\section*{The second-order dynamical Bethe--Salpeter kernel}

\subsection*{1. Conventions and premises}

Electrons at zero temperature, with $\hbar=1$, are described in an orthonormal basis of spin orbitals by
\begin{equation}
H=\sum_{pq}h_{pq}c_p^\dagger c_q+\frac14\sum_{pqrs}\langle pq\|rs\rangle c_p^\dagger c_q^\dagger c_sc_r ,
\end{equation}
where $\langle pq\|rs\rangle=\langle pq|rs\rangle-\langle pq|sr\rangle$, and $\langle pq|rs\rangle$ takes one electron from $r$ to $p$ and the other from $s$ to $q$. The antisymmetrised integral changes sign when the two indices on one side are exchanged, and $\langle pq\|rs\rangle^*=\langle rs\|pq\rangle$. The basis consists of Hartree--Fock orbitals with energies $\varepsilon_p$ and a gap between occupied and empty levels. The indices $i,j,k,l$ are occupied, $a,b,c,d$ are empty, and $p,q,r,s,m$, primed or not, are general. The imaginary unit is $\mathrm{i}$, and $\tau$ denotes real time.

The time-ordered Green's function is $G_{pq}(\tau_1,\tau_2)=-\mathrm{i}\langle Tc_p(\tau_1)c_q^\dagger(\tau_2)\rangle$. The density matrix is $\rho_{pq}(\tau)=-\mathrm{i}G_{pq}(\tau,\tau^+)$, with $\tau^+$ infinitesimally later than $\tau$. For independent particles with energies $E_p$, $G$ is diagonal. With $\tau=\tau_1-\tau_2$ and the step function $\Theta$,
\begin{equation}\label{eq:G}
G_a(\tau)=-\mathrm{i}\Theta(\tau)e^{-\mathrm{i}E_a\tau},\qquad
G_k(\tau)=\mathrm{i}\Theta(-\tau)e^{-\mathrm{i}E_k\tau}.
\end{equation}
The derivation rests on four premises.

\textbf{P1.} The self-energy is the functional of $G$ given by the skeleton diagrams of first and second order,
\begin{align}
\Sigma^{(1)}_{pq}(\tau_1,\tau_2)&=\delta(\tau_1-\tau_2)\sum_{rs}\langle pr\|qs\rangle\rho_{sr}(\tau_1),\label{eq:S1}\\
\Sigma^{(2)}_{pq}(\tau_1,\tau_2)&=\frac12\sum_{rsm}\sum_{r's'm'}\langle pr\|sm\rangle\langle s'm'\|qr'\rangle\nonumber\\
&\quad\times G_{ss'}(\tau_1,\tau_2)G_{mm'}(\tau_1,\tau_2)G_{r'r}(\tau_2,\tau_1).\label{eq:S2}
\end{align}
The factor $1/2$ removes the double counting of the two equivalent forward lines, which run from $\tau_2$ to $\tau_1$.

\textbf{P2.} After this functional has been differentiated, each unperturbed propagator takes the form \eqref{eq:G}, with the quasiparticle energy $E_p=\varepsilon_p+\Sigma^{(2)}_{pp}(\varepsilon_p)$. In this energy $\Sigma^{(2)}$ is built from Hartree--Fock propagators.

\textbf{P3.} Of the response $\delta G$ to a weak potential, the empty--occupied block $\delta G_{bj}$ is kept and the other blocks are dropped. This is the Tamm--Dancoff form.

\textbf{P4.} The response depends on the difference of its two times in the way produced by an instantaneous potential. Section 4 constructs this dependence.

\subsection*{2. The quasiparticle energies}

The time integrals below reduce to
\begin{equation}\label{eq:int}
\int_0^\infty e^{\mathrm{i}z\tau}\,d\tau=\frac{\mathrm{i}}{z},\qquad \operatorname{Im}z>0 .
\end{equation}

\begin{quote}\textbf{Predict.} Insert Hartree--Fock propagators into \eqref{eq:S2}. For $\tau>0$, which of the three lines are empty and which are occupied?\end{quote}

The step functions make the two forward lines empty and the backward line occupied. Since $(-\mathrm{i})^2\mathrm{i}=-\mathrm{i}$, their product is $-\mathrm{i}e^{-\mathrm{i}(\varepsilon_c+\varepsilon_d-\varepsilon_k)\tau}$. For $\tau<0$ the roles are exchanged and the product is $\mathrm{i}e^{-\mathrm{i}(\varepsilon_k+\varepsilon_l-\varepsilon_c)\tau}$. Transform with $\int d\tau\,e^{\mathrm{i}\omega\tau-\eta|\tau|}$, apply \eqref{eq:int} on each half-axis and let $\eta\to0^+$:
\begin{equation}\label{eq:qp}
\Sigma^{(2)}_{pp}(\omega)=\frac12\sum_{kcd}\frac{|\langle pk\|cd\rangle|^2}{\omega-\varepsilon_c-\varepsilon_d+\varepsilon_k}+\frac12\sum_{klc}\frac{|\langle pc\|kl\rangle|^2}{\omega-\varepsilon_k-\varepsilon_l+\varepsilon_c}.
\end{equation}
This fixes the energies of P2, provided that no denominator vanishes at $\omega=\varepsilon_p$.

\subsection*{3. Differentiating the self-energy}

Add a weak potential $V_{pq}(\tau_1,\tau_2)=\delta(\tau_1-\tau_2)f_{pq}e^{-\mathrm{i}\omega\tau_1}$. Dyson's equation is $G^{-1}=G_0^{-1}-V-\Sigma[G]$, where $G_0$ belongs to $h$ and products imply orbital sums and time integrals. Varying $GG^{-1}=1$ gives $\delta G=-G\,\delta(G^{-1})\,G$, so that to first order in $V$
\begin{equation}\label{eq:bse}
\delta G=G\,(V+\delta\Sigma)\,G .
\end{equation}
With $L=-\mathrm{i}\,\delta G/\delta V$, $L_0=-\mathrm{i}GG$ and the kernel $\Xi=\mathrm{i}\,\delta\Sigma/\delta G$, this is the Bethe--Salpeter equation $L=L_0+L_0\Xi L$. The excitation energies are the poles of $L$, at which the response persists with $V=0$.

By P3 we need $\delta\Sigma_{ai}$ in terms of $\delta G_{bj}$. Equation \eqref{eq:S1} is linear in $\rho$, so
\begin{equation}\label{eq:d1}
\delta\Sigma^{(1)}_{ai}(\tau_1,\tau_2)=\delta(\tau_1-\tau_2)\sum_{jb}\langle aj\|ib\rangle\,\delta\rho_{bj}(\tau_1).
\end{equation}

\begin{quote}\textbf{Predict.} The product rule turns \eqref{eq:S2} into three terms. How many are distinct, and what weight does each carry?\end{quote}

Two are distinct. Exchanging the labels $s\leftrightarrow m$ and $s'\leftrightarrow m'$ changes the sign of both integrals, so varying either forward line gives the same term, and the two together cancel the factor $1/2$. Put $s=b$, $s'=j$ and make the other two lines diagonal by P2:
\begin{equation}\label{eq:ph}
\delta\Sigma^{\mathrm{ph}}_{ai}(\tau_1,\tau_2)=\sum_{jbmr}\langle ar\|bm\rangle\langle jm\|ir\rangle G_m(\tau)G_r(-\tau)\,\delta G_{bj}(\tau_1,\tau_2).
\end{equation}
The unvaried lines run in opposite directions and form a particle--hole pair. Varying the backward line, with $r'=b$ and $r=j$, gives a single term that keeps its factor $1/2$:
\begin{equation}\label{eq:lad}
\delta\Sigma^{\mathrm{lad}}_{ai}(\tau_1,\tau_2)=\frac12\sum_{jbsm}\langle aj\|sm\rangle\langle sm\|ib\rangle G_s(\tau)G_m(\tau)\,\delta G_{bj}(\tau_2,\tau_1).
\end{equation}
In this ladder term the unvaried lines run in parallel and the times of $\delta G$ are reversed. The variation $\delta\Sigma^{(2)}$ is the sum of \eqref{eq:ph} and \eqref{eq:lad}.

\subsection*{4. The response at unequal times}

Both terms need $\delta G$ at two different times. Take $\operatorname{Im}\omega>0$, so that $V$ vanishes in the remote past, and first omit $\delta\Sigma$ from \eqref{eq:bse}:
\begin{equation}
\delta G_{bj}(\tau_1,\tau_2)=f_{bj}\int d\tau'\,G_b(\tau_1-\tau')\,e^{-\mathrm{i}\omega\tau'}G_j(\tau'-\tau_2).
\end{equation}

\begin{quote}\textbf{Predict.} What upper limit do the two step functions put on $\tau'$?\end{quote}

They require $\tau'<\tau_1$ and $\tau'<\tau_2$, so the limit is $\tau_<=\min(\tau_1,\tau_2)$. The prefactors $-\mathrm{i}$ and $\mathrm{i}$ multiply to one, and the integral is
\begin{equation}
\delta G_{bj}(\tau_1,\tau_2)=\frac{\mathrm{i}f_{bj}}{\omega-E_b+E_j}\,e^{-\mathrm{i}E_b\tau_1+\mathrm{i}E_j\tau_2}\,e^{-\mathrm{i}(\omega-E_b+E_j)\tau_<}.
\end{equation}
Define the amplitude $X_{jb}$ by $\delta\rho_{bj}(\tau)=X_{jb}e^{-\mathrm{i}\omega\tau}$. Equal times give $X_{jb}=f_{bj}/(\omega-E_b+E_j)$. Eliminating $f_{bj}$, we find for $\tau>0$
\begin{equation}\label{eq:shape}
\delta G_{bj}(0,-\tau)=\mathrm{i}X_{jb}e^{\mathrm{i}(\omega-E_b)\tau},\qquad
\delta G_{bj}(-\tau,0)=\mathrm{i}X_{jb}e^{\mathrm{i}(\omega+E_j)\tau}.
\end{equation}
Premise P4 keeps these forms in the interacting problem, with $X_{jb}$ unknown. The term \eqref{eq:d1} is instantaneous, so it acts as a change of $f_{bj}$ and preserves them. A departure from them comes from $\delta\Sigma^{(2)}$. At fixed $\omega$ and $E_p$ it is of second order in the interaction, and reinserted in $\delta\Sigma^{(2)}$ it would give a fourth-order term.

\subsection*{5. An equation for the amplitudes}

Evaluate \eqref{eq:bse} at equal times, using $X_{ia}=-\mathrm{i}\,\delta G_{ai}(0,0)$. The outer lines $G_a(-\tau_1)$ and $G_i(\tau_2)$ confine both integrations to negative times:
\begin{equation}\label{eq:X}
X_{ia}=-\mathrm{i}\int_{-\infty}^0d\tau_1\int_{-\infty}^0d\tau_2\,e^{\mathrm{i}E_a\tau_1-\mathrm{i}E_i\tau_2}(V+\delta\Sigma)_{ai}(\tau_1,\tau_2).
\end{equation}
The unperturbed system is stationary, so shifting both times by $\tau_0$ multiplies $V+\delta\Sigma$ by $e^{-\mathrm{i}\omega\tau_0}$.

\begin{quote}\textbf{Predict.} Let $\tau_0$ be the later of the two times and $\tau>0$ their separation. Which energy accompanies $\tau$ in each time order?\end{quote}

For $(\tau_1,\tau_2)=(\tau_0,\tau_0-\tau)$ the exponential in \eqref{eq:X} is $e^{\mathrm{i}(E_a-E_i)\tau_0}e^{\mathrm{i}E_i\tau}$. For $(\tau_0-\tau,\tau_0)$ it is $e^{\mathrm{i}(E_a-E_i)\tau_0}e^{-\mathrm{i}E_a\tau}$. Both orders, and the instantaneous terms, share the factor
\begin{equation}
-\mathrm{i}\int_{-\infty}^0d\tau_0\,e^{-\mathrm{i}(\omega-E_a+E_i)\tau_0}=\frac{1}{\omega-E_a+E_i}.
\end{equation}
Multiplying by this denominator leaves
\begin{align}
&(\omega-E_a+E_i)X_{ia}=f_{ai}+\sum_{jb}\langle aj\|ib\rangle X_{jb}\nonumber\\
&\quad+\int_0^\infty d\tau\left[e^{\mathrm{i}E_i\tau}\delta\Sigma^{(2)}_{ai}(0,-\tau)+e^{-\mathrm{i}E_a\tau}\delta\Sigma^{(2)}_{ai}(-\tau,0)\right].\label{eq:proj}
\end{align}
By \eqref{eq:shape} the integral is linear in the amplitudes. Writing it as $\sum_{jb}K_{ia,jb}(\omega)X_{jb}$ defines the dynamical kernel $K$.

\subsection*{6. The four time integrals}

Two kinds of term and two time orders make four contributions. In each we set aside the two-electron integrals and $X_{jb}$.

In \eqref{eq:ph} at times $(0,-\tau)$, the step functions select $m=c$ and $r=k$, with $G_c(\tau)G_k(-\tau)=e^{-\mathrm{i}(E_c-E_k)\tau}$. The first form in \eqref{eq:shape} then gives
\begin{equation}
\mathrm{i}\int_0^\infty d\tau\,e^{\mathrm{i}E_i\tau}e^{-\mathrm{i}(E_c-E_k)\tau}e^{\mathrm{i}(\omega-E_b)\tau}=\frac{-1}{\omega-(E_b+E_c-E_i-E_k)},
\end{equation}
which multiplies $\langle ak\|bc\rangle\langle jc\|ik\rangle$. The minus sign is the factor $\mathrm{i}$ of $\delta G$ times the factor $\mathrm{i}$ of \eqref{eq:int}.

\begin{quote}\textbf{Predict.} In the opposite time order, which two of the outer labels $i,a,j,b$ enter the denominator?\end{quote}

They are $a$ and $j$. Now $m=k$ and $r=c$, the pair contributes the same exponential, and the second form in \eqref{eq:shape} applies:
\begin{equation}
\mathrm{i}\int_0^\infty d\tau\,e^{-\mathrm{i}E_a\tau}e^{-\mathrm{i}(E_c-E_k)\tau}e^{\mathrm{i}(\omega+E_j)\tau}=\frac{-1}{\omega-(E_a+E_c-E_j-E_k)}.
\end{equation}
This multiplies $\langle ac\|bk\rangle\langle jk\|ic\rangle$.

\begin{quote}\textbf{Predict.} The ladder term has parallel lines and reversed times in $\delta G$. What does each feature do to the result?\end{quote}

The parallel lines reverse the sign, and the reversed times pair $i$ with $j$ and $a$ with $b$. In \eqref{eq:lad} at times $(0,-\tau)$ both lines are empty, with $G_c(\tau)G_d(\tau)=-e^{-\mathrm{i}(E_c+E_d)\tau}$, and the second form in \eqref{eq:shape} is needed:
\begin{equation}
-\mathrm{i}\int_0^\infty d\tau\,e^{\mathrm{i}E_i\tau}e^{-\mathrm{i}(E_c+E_d)\tau}e^{\mathrm{i}(\omega+E_j)\tau}=\frac{1}{\omega-(E_c+E_d-E_i-E_j)}.
\end{equation}
This multiplies $\frac12\langle aj\|cd\rangle\langle cd\|ib\rangle$. At times $(-\tau,0)$ both lines are occupied, with $G_k(-\tau)G_l(-\tau)=-e^{\mathrm{i}(E_k+E_l)\tau}$, and the first form gives
\begin{equation}
-\mathrm{i}\int_0^\infty d\tau\,e^{-\mathrm{i}E_a\tau}e^{\mathrm{i}(E_k+E_l)\tau}e^{\mathrm{i}(\omega-E_b)\tau}=\frac{1}{\omega-(E_a+E_b-E_k-E_l)},
\end{equation}
which multiplies $\frac12\langle aj\|kl\rangle\langle kl\|ib\rangle$.

\subsection*{7. The kernel}

Collecting the four contributions gives
\begin{align}
K_{ia,jb}(\omega)={}&-\sum_{kc}\frac{\langle ak\|bc\rangle\langle jc\|ik\rangle}{\omega-(E_b+E_c-E_i-E_k)}\nonumber\\
&-\sum_{kc}\frac{\langle ac\|bk\rangle\langle jk\|ic\rangle}{\omega-(E_a+E_c-E_j-E_k)}\nonumber\\
&+\frac12\sum_{cd}\frac{\langle aj\|cd\rangle\langle cd\|ib\rangle}{\omega-(E_c+E_d-E_i-E_j)}\nonumber\\
&+\frac12\sum_{kl}\frac{\langle aj\|kl\rangle\langle kl\|ib\rangle}{\omega-(E_a+E_b-E_k-E_l)}.\label{eq:K}
\end{align}
With $f=0$, \eqref{eq:proj} becomes the equation for the excitation energies,
\begin{equation}\label{eq:eig}
(E_a-E_i)X_{ia}+\sum_{jb}\left[\langle aj\|ib\rangle+K_{ia,jb}(\omega)\right]X_{jb}=\omega X_{ia}.
\end{equation}
These results hold under P1--P4 for $\operatorname{Im}\omega>0$, and by analytic continuation at real $\omega$ where no denominator vanishes. The poles of $K$ lie at the energies of two particles and two holes, and they make \eqref{eq:eig} nonlinear in $\omega$.

\begin{quote}\textbf{Predict.} At real $\omega$, what happens to each sum when $(i,a)$ is exchanged with $(j,b)$ and the complex conjugate is taken?\end{quote}

The first numerator becomes $\langle ac\|bk\rangle\langle jk\|ic\rangle$ and the first denominator becomes the second, so the two particle--hole sums turn into each other. Each ladder sum returns to itself after one index exchange in each of its integrals. Hence $K$ is Hermitian at real $\omega$.

\subsection*{8. The Hubbard dimer}

Two electrons occupy two sites $\nu=1,2$, with hopping $t>0$, on-site repulsion $U$, site-energy difference $v$ and number operators $n$:
\begin{equation}
H=-t\sum_\sigma(c_{1\sigma}^\dagger c_{2\sigma}+c_{2\sigma}^\dagger c_{1\sigma})+\frac v2(n_2-n_1)+U\sum_\nu n_{\nu\uparrow}n_{\nu\downarrow}.
\end{equation}
For both spins, write the occupied orbital as $\phi_g=(\cos\frac\theta2,\sin\frac\theta2)$ and the empty one as $\phi_u=(-\sin\frac\theta2,\cos\frac\theta2)$, with $0<\theta<\pi$. The Hartree--Fock potential on the two sites is $U(1\pm\cos\theta)/2$. These orbitals diagonalise the Fock matrix, with gap $\Delta=\varepsilon_u-\varepsilon_g$, if
\begin{equation}
\Delta\sin\theta=2t,\qquad \Delta\cos\theta=v-U\cos\theta .
\end{equation}
We take $t$, $\theta$ and $U$ as the parameters, so that $v=(\Delta+U)\cos\theta$ and $\Delta$ is independent of $U$.

The spatial integrals $I_{pqrs}=U\sum_\nu\phi_p\phi_q\phi_r\phi_s$ are symmetric in all four labels. Inserting the orbitals gives $I_{gggg}=I_{uuuu}=U-J$, $I_{gguu}=J$ and $I_{uuug}=-I_{gggu}=M$, where
\begin{equation}
J=\frac U2\sin^2\theta,\qquad M=\frac U2\sin\theta\cos\theta .
\end{equation}
An antisymmetrised integral equals $I$ for the spin pattern $\langle\uparrow\downarrow\|\uparrow\downarrow\rangle$ and $-I$ for $\langle\uparrow\downarrow\|\downarrow\uparrow\rangle$, and likewise with all spins reversed. For four equal spins the direct and exchange parts cancel. Equation \eqref{eq:qp} then shifts $\varepsilon_u$ by $J^2/(2\Delta)-M^2/\Delta$ and $\varepsilon_g$ by the opposite amount, so the quasiparticle gap is
\begin{equation}\label{eq:D}
D=E_u-E_g=\Delta+\frac{J^2-2M^2}{\Delta}.
\end{equation}

\begin{quote}\textbf{Predict.} What is $K$ for the symmetric dimer, $\theta=\pi/2$?\end{quote}

It is zero. Each integral in \eqref{eq:K} contains one of the two orbitals three times and the other once, so it is proportional to $M$, which vanishes at $\theta=\pi/2$. We therefore keep the sites unequal.

Every denominator in \eqref{eq:K} is $\omega-2D$. Fix $i=g{\uparrow}$ and $a=u{\uparrow}$. For $j=g{\uparrow}$ and $b=u{\uparrow}$, both particle--hole sums need $k=g{\downarrow}$ and $c=u{\downarrow}$, and each contributes $-(M)(-M)=M^2$ to the numerator. The ladders vanish because all four spins would be equal.

For $j=g{\downarrow}$ and $b=u{\downarrow}$, the first sum needs $k=g{\downarrow}$, $c=u{\uparrow}$ and the second needs $k=g{\uparrow}$, $c=u{\downarrow}$. Each contributes $-(-M)(M)=M^2$. Each ladder has two equal summands, which cancel its factor $1/2$ and leave $M^2$. Labelling the two pairs by their spins,
\begin{equation}
K_{\uparrow\uparrow}=\frac{2M^2}{\omega-2D},\qquad K_{\uparrow\downarrow}=\frac{4M^2}{\omega-2D}.
\end{equation}
The first-order element $\langle aj\|ib\rangle$ is $0$ for equal spins and $J$ for opposite spins. The singlet ($+$) and triplet ($-$) amplitudes $X_\uparrow=\pm X_\downarrow$ therefore reduce \eqref{eq:eig} to
\begin{equation}
\omega=D\pm J+\frac{W_\pm}{\omega-2D},\qquad W_+=6M^2,\quad W_-=-2M^2 .
\end{equation}
This is a quadratic equation, and the root that tends to $\Delta$ as $U\to0$ is
\begin{equation}\label{eq:root}
\omega_\pm=\frac12\left[3D\pm J-\sqrt{(D\mp J)^2+4W_\pm}\right].
\end{equation}

\subsection*{9. Comparison with full diagonalisation}

\begin{quote}\textbf{Predict.} The single doubly excited determinant of the dimer is a singlet. Should the triplet energy contain $M^2$ at order $U^2$?\end{quote}

It should not, since $H$ conserves spin. To second order the kernel adds $-W_\pm/\Delta$ to $D\pm J$, and with \eqref{eq:D}
\begin{equation}\label{eq:exp}
\omega_+=\Delta+J+\frac{J^2-8M^2}{\Delta}+O(U^3),\qquad
\omega_-=\Delta-J+\frac{J^2}{\Delta}+O(U^3).
\end{equation}
In the triplet the kernel cancels the $M^2$ term of the quasiparticle gap. In the singlet the two add.

To diagonalise $H$ itself, subtract the Hartree--Fock potential from the Fock matrix: $h_{pq}=\varepsilon_p\delta_{pq}-I_{pqgg}$. Thus $h_{gg}=\varepsilon_g-U+J$, $h_{uu}=\varepsilon_u-J$ and $h_{gu}=M$. Measure energies from the Hartree--Fock energy $2h_{gg}+U-J$. The triplet, of energy $h_{gg}+h_{uu}$, then lies at $\Delta-J$. In the singlet basis $gg$, $(gu+ug)/\sqrt2$, $uu$,
\begin{equation}\label{eq:CI}
H=\begin{pmatrix}0&0&J\\0&\Delta+J&2\sqrt2M\\J&2\sqrt2M&2\Delta+2U-4J\end{pmatrix}.
\end{equation}
Second-order perturbation theory puts the ground state at $-J^2/(2\Delta)$ and the next singlet at $\Delta+J-8M^2/\Delta$. The excitation energies thus have the same $M^2$ terms as \eqref{eq:exp}, but $J^2/(2\Delta)$ in place of $J^2/\Delta$.

\begin{quote}\textbf{Predict.} Which premise accounts for the missing $-J^2/(2\Delta)$?\end{quote}

It is P3. Restore the amplitude $Y$ of $\delta\rho_{gu}$. For an instantaneous potential $f$, linearising $\mathrm{i}\dot\rho=[E+f,\rho]$, with $E$ the diagonal matrix of the $E_p$, gives $(\omega+D)Y=-f_{gu}$. Through \eqref{eq:S1}, $X$ produces $f_{gu}=\pm JX$, and $Y$ adds $\pm JY$ to the equation for $X$. Eliminating $Y$ shifts both energies by $-J^2/(\omega+D)=-J^2/(2\Delta)+O(U^3)$. With this shift, \eqref{eq:exp} agrees with full diagonalisation through order $U^2$.

\subsection*{10. Numerical illustration}

Take the assumed model parameters $U/t=0.1$ and $\cos\theta=0.6$. They give $\Delta=2.50\,t$, $v=1.56\,t$, $J=0.032\,t$, $M=0.024\,t$ and $D=2.499949\,t$.

\begin{quote}\textbf{Predict.} From the signs of $W_\pm$ and of $\omega-2D$, which way does the kernel move each level?\end{quote}

\begin{center}
\begin{tabular}{lcc}
Excitation energy in units of $t$ & singlet & triplet\\ \hline
Hartree--Fock gap, $\Delta\pm J$ & 2.532000 & 2.468000\\
Quasiparticle gap, $D\pm J$ & 2.531949 & 2.467949\\
With the kernel, $\omega_\pm$ of \eqref{eq:root} & 2.530549 & 2.468404\\
$\omega_\pm-J^2/(2\Delta)$ & 2.530344 & 2.468199\\
Full diagonalisation, from \eqref{eq:CI} & 2.530389 & 2.468202
\end{tabular}
\end{center}

Both roots lie below $2D$, so the kernel lowers the singlet, by $0.001400\,t$, and raises the triplet, by $0.000455\,t$. The fourth row minus the fifth is $-0.0000449\,t$ for the singlet and $-0.0000029\,t$ for the triplet. Halving $U$ at fixed $t$ and $\theta$ divides these differences by 8.06 and 7.92, close to the factor $2^3$ of a third-order remainder.

The plot below follows the excitation energies, measured from their Hartree--Fock values $\Delta\pm J$, as $\cos\theta$ varies at fixed $U/t=0.1$. The quasiparticle gap alone shifts both levels by the same amount $D-\Delta$, whereas the kernel, which vanishes at $\cos\theta=0$, lowers the singlet and raises the triplet for unequal sites, much as full diagonalisation does. To order $U^2$, the remaining distance from full diagonalisation is the term $J^2/(2\Delta)$ due to P3, which is the same for both levels and largest for the symmetric dimer.

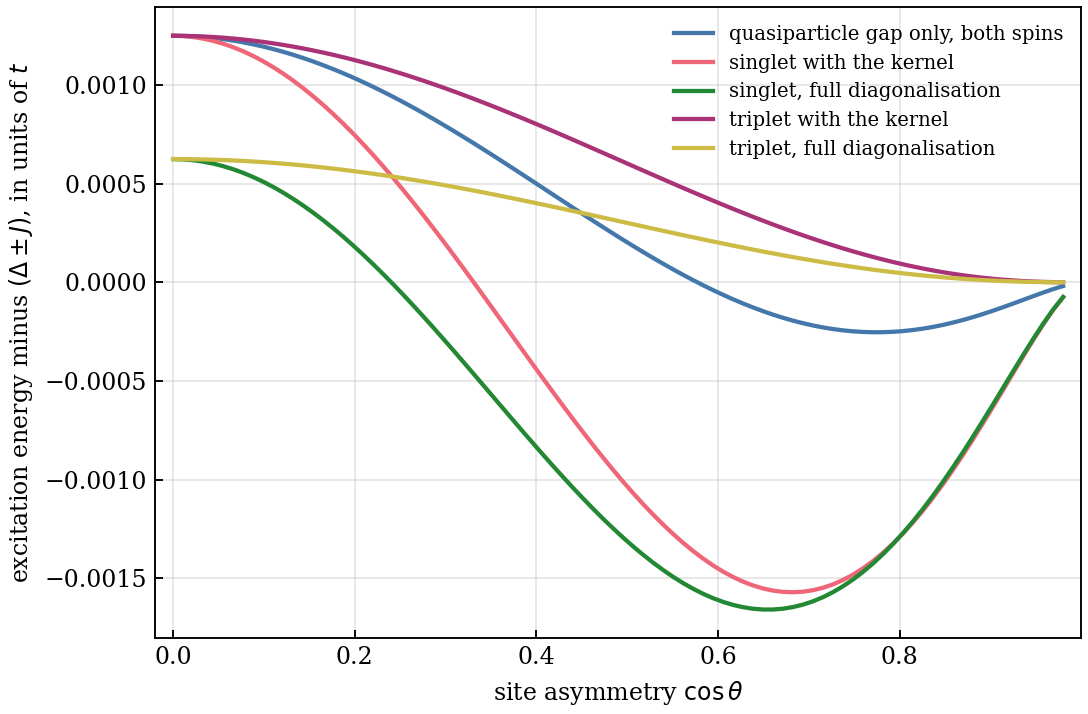

